# The mirror rule for out-of-plane damping-like torque without magnetisation independence

## The rule and its premises

If the surface of a spin-orbit layer has one vertical mirror plane, with in-plane normal $\mathbf a$, the current-induced spin polarisation along the film normal is proportional to $\mathbf E\cdot\mathbf a$. It vanishes for a field in the mirror plane, and it vanishes for every in-plane field if there is a second vertical mirror. The rule rests on three premises:

1. The structure is invariant under the mirror.
2. The steady state is unique and linear in the electric field $\mathbf E$.
3. The polarisation does not depend on the magnetisation of the adjacent magnet.

We keep the first two and drop the third. The setting is a WTe₂/NiFe bilayer with current along the $a$ axis. We represent it by a model: a spin-orbit layer, assumed to have the mirror with normal $\mathbf a$ as its one point symmetry, under a uniformly magnetised film.

**Conventions.** The $z$ axis is the film normal, $x$ lies along $\mathbf a$, and $y$ lies along the in-plane direction $\mathbf b$ in the mirror plane. "Current along $a$" means $\mathbf E=E\hat{\mathbf x}$, and "current along $b$" means $\mathbf E=E\hat{\mathbf y}$. The polarisation $\mathbf S$ is the current-induced spin angular momentum per area in the spin-orbit layer. The unit vector $\mathbf m$ points along the spin angular momentum of the magnet. The torque $\mathbf T$ is the angular momentum delivered to the magnet per area and time.

## Where the assumption enters

The mirror acts on polar vectors such as $\mathbf E$ through $M=\mathrm{diag}(-1,1,1)$. It acts on axial vectors such as $\mathbf S$, $\mathbf m$ and $\mathbf T$ through $A=-M=\mathrm{diag}(1,-1,-1)$. By premises 1 and 2, the mirror image of a steady state is the steady state for the mirrored field and the mirrored magnetisation:

$$\mathbf S(M\mathbf E,\,A\mathbf m)=A\,\mathbf S(\mathbf E,\,\mathbf m).\tag{1}$$

Equation (1) connects two different magnetic states unless $A\mathbf m=\mathbf m$, that is, unless $\mathbf m=\pm\hat{\mathbf x}$. **Premise 3 enters here: it removes $\mathbf m$ from both sides**, which turns a relation between two states into a constraint on one. Call the resulting polarisation $\mathbf S^0$. Its $x$ component must be even in $E_x$ and its $y$ and $z$ components odd, so linearity gives

$$\mathbf S^0=\left(\chi_{xy}E_y,\ \chi_{yx}E_x,\ \chi_{zx}E_x\right).\tag{2}$$

The last entry is the rule $S^0_z\propto\mathbf E\cdot\mathbf a$. For the statement about a second mirror, write $S^0_z=\mathbf v\cdot\mathbf E$ with an in-plane vector $\mathbf v$. Every vertical mirror reverses $S_z$, so $\mathbf v$ must lie along the normal of each one. Two non-parallel normals leave $\mathbf v=0$.

With $\mathbf m$ kept, Eq. (1) requires $S_z$ to change sign when $E_x$, $m_y$ and $m_z$ are reversed together. The products $E_xm_x$, $E_ym_y$ and $E_ym_z$ all do so. The last two give a polarisation along $z$ for current in the mirror plane. Their coefficients require a model of how the magnet acts back on the spins.

## A model with back-action

We take $\mathbf S$ uniform and $\mathbf m$ fixed. The magnet absorbs the spin component transverse to $\mathbf m$ at a rate $\Lambda>0$, and its exchange field makes $\mathbf S$ precess about $\mathbf m$ at an angular frequency $\Omega$. The angular momentum that these two processes remove from the layer is the torque:

$$\mathbf T=K\mathbf S=\Lambda\,\mathbf m\times(\mathbf S\times\mathbf m)-\Omega\,\mathbf m\times\mathbf S.\tag{3}$$

Inserting $\mathbf S^0$ into Eq. (3) produces the term $\Lambda S^0_z\,\mathbf m\times(\hat{\mathbf z}\times\mathbf m)$. This is the out-of-plane damping-like torque to which the rule refers.

Within the layer, the spin relaxes towards $\mathbf S^0$ with a symmetric tensor of relaxation times $R$:

$$\frac{d\mathbf S}{dt}=-R^{-1}(\mathbf S-\mathbf S^0)-K\mathbf S.\tag{4}$$

We assume that the magnet changes neither $\mathbf S^0$ nor $R$, so that all dependence on $\mathbf m$ sits in $K$. The mirror requires $ARA=R$, which forbids the $xy$ and $xz$ elements and allows a $yz$ element. Taking the diagonal elements equal as a further assumption,

$$R=\tau\begin{pmatrix}1&0&0\\0&1&\eta\\0&\eta&1\end{pmatrix},\qquad |\eta|<1.\tag{5}$$

The principal relaxation times are $\tau$ and $\tau(1\pm\eta)$. The steady state of Eq. (4) is

$$\mathbf S=\mathbf S^0-R\,\mathbf T=(1+RK)^{-1}\mathbf S^0.\tag{6}$$

Premise 3 is therefore the limit $RK\to0$, in which the spin relaxes before the magnet acts on it. The dimensionless couplings are

$$\lambda=\Lambda\tau,\qquad w=\Omega\tau,\qquad N=\lambda^2+w^2 .$$

The operator norms of $R$ and $K$ are $\tau(1+|\eta|)$ and $\sqrt N/\tau$. The expansion of Eq. (6) in powers of $RK$ thus converges when $(1+|\eta|)\sqrt N<1$. We count orders at a fixed ratio $w/\lambda$.

## The first correction

From here on the magnetisation lies in the film plane, $\mathbf m=(\cos\varphi,\sin\varphi,0)$. The plane transverse to it is spanned by $\mathbf e=\hat{\mathbf z}\times\mathbf m=(-\sin\varphi,\cos\varphi,0)$ and $\hat{\mathbf z}$, with $\mathbf m\times\mathbf e=\hat{\mathbf z}$ and $\mathbf m\times\hat{\mathbf z}=-\mathbf e$. The operator $K$ annihilates the component along $\mathbf m$ and returns a transverse vector, so the torque follows from the transverse blocks of $K$ and $R$. In the basis $(\mathbf e,\hat{\mathbf z})$ they are

$$K_\perp=\frac1\tau\begin{pmatrix}\lambda&w\\-w&\lambda\end{pmatrix},\qquad R_\perp=\tau\begin{pmatrix}1&c\\c&1\end{pmatrix},\qquad c=\eta\cos\varphi.\tag{7}$$

The source component along $\mathbf e$ is $S^0_e=S^0_y\cos\varphi-S^0_x\sin\varphi$.

### Polarisation

The first correction is $\delta\mathbf S=-RK\mathbf S^0$. Multiplying the two matrices gives

$$\begin{aligned}\delta S_e&=-(\lambda-wc)\,S^0_e-(w+\lambda c)\,S^0_z,\\ \delta S_z&=(w-\lambda c)\,S^0_e-(\lambda+wc)\,S^0_z.\end{aligned}\tag{8}$$

For current along $a$, with $\chi_{zx}\neq0$ and $r=\chi_{yx}/\chi_{zx}$, this becomes

$$\frac{\delta S_z}{\chi_{zx}E}=-\lambda+w(r-\eta)\cos\varphi-\lambda\eta r\cos^2\varphi.\tag{9}$$

The term $wr\cos\varphi$ is in-plane polarisation turned out of the plane by precession about $\mathbf m$. It has the form $E_xm_x$ allowed by Eq. (1).

For current along $b$, where the rule gives zero,

$$\delta S_z=-\chi_{xy}E\,(w-\lambda\eta\cos\varphi)\sin\varphi.\tag{10}$$

The rule for the polarisation thus fails at first order in the coupling. Equation (10) vanishes for $\mathbf m=\pm\hat{\mathbf x}$, the two directions that preserve the mirror.

### Torque

Equation (7) gives $\tau T_z=\lambda S_z-wS_e$. Inserting $\mathbf S^0+\delta\mathbf S$, we find through second order in the couplings

$$\tau T_z=(\lambda+w^2-\lambda^2)\,S^0_z-(w-2\lambda w+Nc)\,S^0_e.\tag{11}$$

In Eq. (3) at fixed $\mathbf S$, the damping-like term is even in $\mathbf m$ and the field-like term is odd. We carry this distinction over and define the out-of-plane damping-like torque as the even part,

$$T^{\rm DL}_z(\varphi)=\tfrac12\left[T_z(\varphi)+T_z(\varphi+\pi)\right].$$

Both $S^0_e$ and $c$ are odd in $\mathbf m$, so their product is even and stays in $T_z^{\rm DL}$. For current along $a$ the result is

$$T^{\rm DL}_z=\Lambda\chi_{zx}E\,(1+\Delta),\qquad \Delta=-\lambda+\frac{w^2}{\lambda}-\frac{N\eta r}{\lambda}\cos^2\varphi.\tag{12}$$

The three terms of $\Delta$ have distinct origins:

- The term $-\lambda$ is the depletion of $S_z$ by absorption in the magnet.
- The term $w^2/\lambda$ arises when precession turns $S^0_z$ towards $\mathbf e$, and the exchange torque from that component points along $z$.
- The last term is the in-plane source $\chi_{yx}$ feeding the out-of-plane torque through the off-diagonal relaxation $\eta$.

For current along $b$ the leading result is

$$T^{\rm DL}_z=\frac{N\eta}{2\tau}\,\chi_{xy}E\,\sin2\varphi.\tag{13}$$

Current in the mirror plane therefore exerts an out-of-plane torque that is even in $\mathbf m$, provided $\eta\chi_{xy}\neq0$ and $\mathbf m$ lies along neither in-plane axis.

A second mirror $y\to-y$ would force $\chi_{zx}=0$ and $\eta=0$. Equations (8) and (11) then give $\delta S_z=wS^0_e$ and $T_z^{\rm DL}=0$. In that case the model breaks the rule for the polarisation and keeps it for the damping-like torque.

## All orders in the coupling

Equations (3) and (6) combine to $(K_\perp^{-1}+R_\perp)\mathbf T=\mathbf S^0_\perp$, where $\mathbf S^0_\perp=(S^0_e,S^0_z)$ and

$$K_\perp^{-1}+R_\perp=\tau\begin{pmatrix}1+\lambda/N&c-w/N\\c+w/N&1+\lambda/N\end{pmatrix}.$$

With $D=1+2\lambda+N$, the determinant is $\tau^2(D-Nc^2)/N$. It is positive because $D>N$ and $|c|<1$. Inversion gives

$$\tau T_e=\frac{(\lambda+N)S^0_e+(w-Nc)S^0_z}{D-Nc^2},\qquad \tau T_z=\frac{(\lambda+N)S^0_z-(w+Nc)S^0_e}{D-Nc^2}.\tag{14}$$

The polarisation follows from Eq. (6) as $S_z=S^0_z-\tau(T_z+cT_e)$. Expanding Eq. (14) to second order in the couplings returns Eq. (11).

## The rule that survives

Let $\langle\cdot\rangle$ denote the average over $\varphi$. The torque obeys the same mirror relation as $\mathbf S$ in Eq. (1), and every vertical mirror maps the circle of in-plane magnetisations onto itself with uniform weight. Hence $\langle S_z\rangle$ and $\langle T_z\rangle=\langle T_z^{\rm DL}\rangle$ are linear functions of $\mathbf E$ that contain no $\mathbf m$ and change sign under the mirror.

The argument after Eq. (2) now applies to them unchanged. **The angular averages are proportional to $\mathbf E\cdot\mathbf a$ and vanish if there is a second vertical mirror.** This follows from premises 1 and 2, without the model and at any coupling strength.

The model supplies the coefficient. We use $\langle(D-N\eta^2\cos^2\varphi)^{-1}\rangle=1/Q$ with $Q=\sqrt{D(D-N\eta^2)}$. For $\eta\neq0$, Eq. (14) then averages to

$$\tau\langle T_z\rangle=\left[\frac{\lambda+N}{Q}\,\chi_{zx}-\frac{1}{\eta}\left(\frac DQ-1\right)\chi_{yx}\right]E_x.\tag{15}$$

The second term is $-N\eta\chi_{yx}E_x/2$ at leading order and remains when $\chi_{zx}=0$. A nonzero averaged torque therefore does not by itself imply a nonzero $\chi_{zx}$.

## Size in the model bilayer

All of the following parameters are assumed, so the results describe the model and are not properties of WTe₂ or NiFe.

| Parameter | Assumed value |
|---|---|
| Relaxation time $\tau$ | 1 ps |
| Absorption rate $\Lambda$ | 100 ns⁻¹ |
| Precession frequency $\Omega$ | 50 rad/ns |
| Relaxation anisotropy $\eta$ | 0.2 |
| Source ratio $r=\chi_{yx}/\chi_{zx}$ | 5 |
| Second in-plane source $\chi_{xy}$ | $-\chi_{yx}$ |

They give $\lambda$ = 0.10 and $w$ = 0.050. The convergence parameter $(1+|\eta|)\sqrt N$ is 0.134, below one. The field strength and the overall scale of $\chi$ cancel from the relative corrections.

### Current along $a$

The table gives the change of $S_z$ relative to $\chi_{zx}E$ and the change of $T_z^{\rm DL}$ relative to $\Lambda\chi_{zx}E$, in per cent. The first-order columns use Eqs. (9) and (12), and the all-order columns use Eqs. (14) and (15).

| $\varphi$ | $S_z$, first order | $S_z$, all orders | $T_z^{\rm DL}$, first order | $T_z^{\rm DL}$, all orders |
|---|---|---|---|---|
| $0$ | 4.0 | 2.3 | -20.0 | -17.5 |
| $\pi/2$ | -10.0 | -9.3 | -7.5 | -7.2 |
| $\pi$ | -44.0 | -37.3 | -20.0 | -17.5 |
| Average | -15.0 | -13.4 | -13.8 | -12.4 |

The first correction to the averaged torque is -13.75 %. It consists of -10.00 % from depletion, 2.50 % from precession and -6.25 % from the in-plane source. All higher orders together shift it by 1.4 percentage points, less than a fifth of its magnitude.

The polarisation varies more strongly with angle than the damping-like torque does. The term $w(r-\eta)\cos\varphi$ in Eq. (9) has an amplitude of 24 %, but it is odd in $\mathbf m$, so its absorption adds to the field-like part of $T_z$.

The mirror does not fix the sign of $\eta r$. Reversing $\eta$ makes the in-plane source oppose the depletion, and the averaged correction becomes -1.25 % at first order and -2.04 % to all orders.

The convergence condition does not contain $r$, so weak coupling does not bound the relative correction. By Eq. (14), $T_z^{\rm DL}$ at $\varphi=0$ passes through zero at $r=(\lambda+N)/(N\eta)$, which is 45 for the assumed couplings.

### Current along $b$

We compare with the uncorrected $a$-axis values at the same field strength. At $\varphi=\pi/2$, Eq. (10) gives a polarisation $S_z$ of 25.0 % of $\chi_{zx}E$, and the all-order value is 20.6 %. At $\varphi=\pi/4$, Eq. (13) gives a torque $T_z^{\rm DL}$ of -6.25 % of $\Lambda\chi_{zx}E$, and the all-order value is -5.16 %. Both quantities are odd in $\varphi$ and vanish in the angular average.

How much of the mirror rule is left as the magnetisation turns in the plane? The figure shows the all-order $S_z/(\chi_{zx}E)$ and $T_z^{\rm DL}/(\Lambda\chi_{zx}E)$ against $\varphi$ for $\lambda$ = 0.10, $w$ = 0.050, $\eta$ = 0.2, $r$ = 5 and $\chi_{xy}=-\chi_{yx}$, with the constant values 1 and 0 that premise 3 would give. For current along $a$ both quantities vary about a reduced but nonzero mean, while for current along $b$ they oscillate about zero, so the rule fails at a general angle and holds for the average.

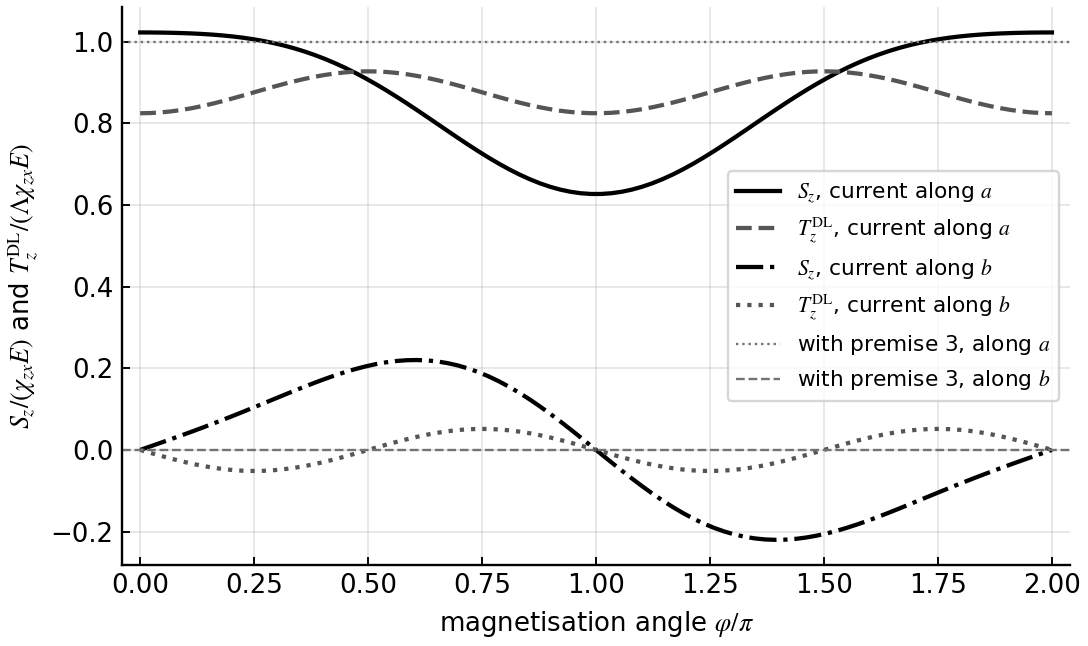

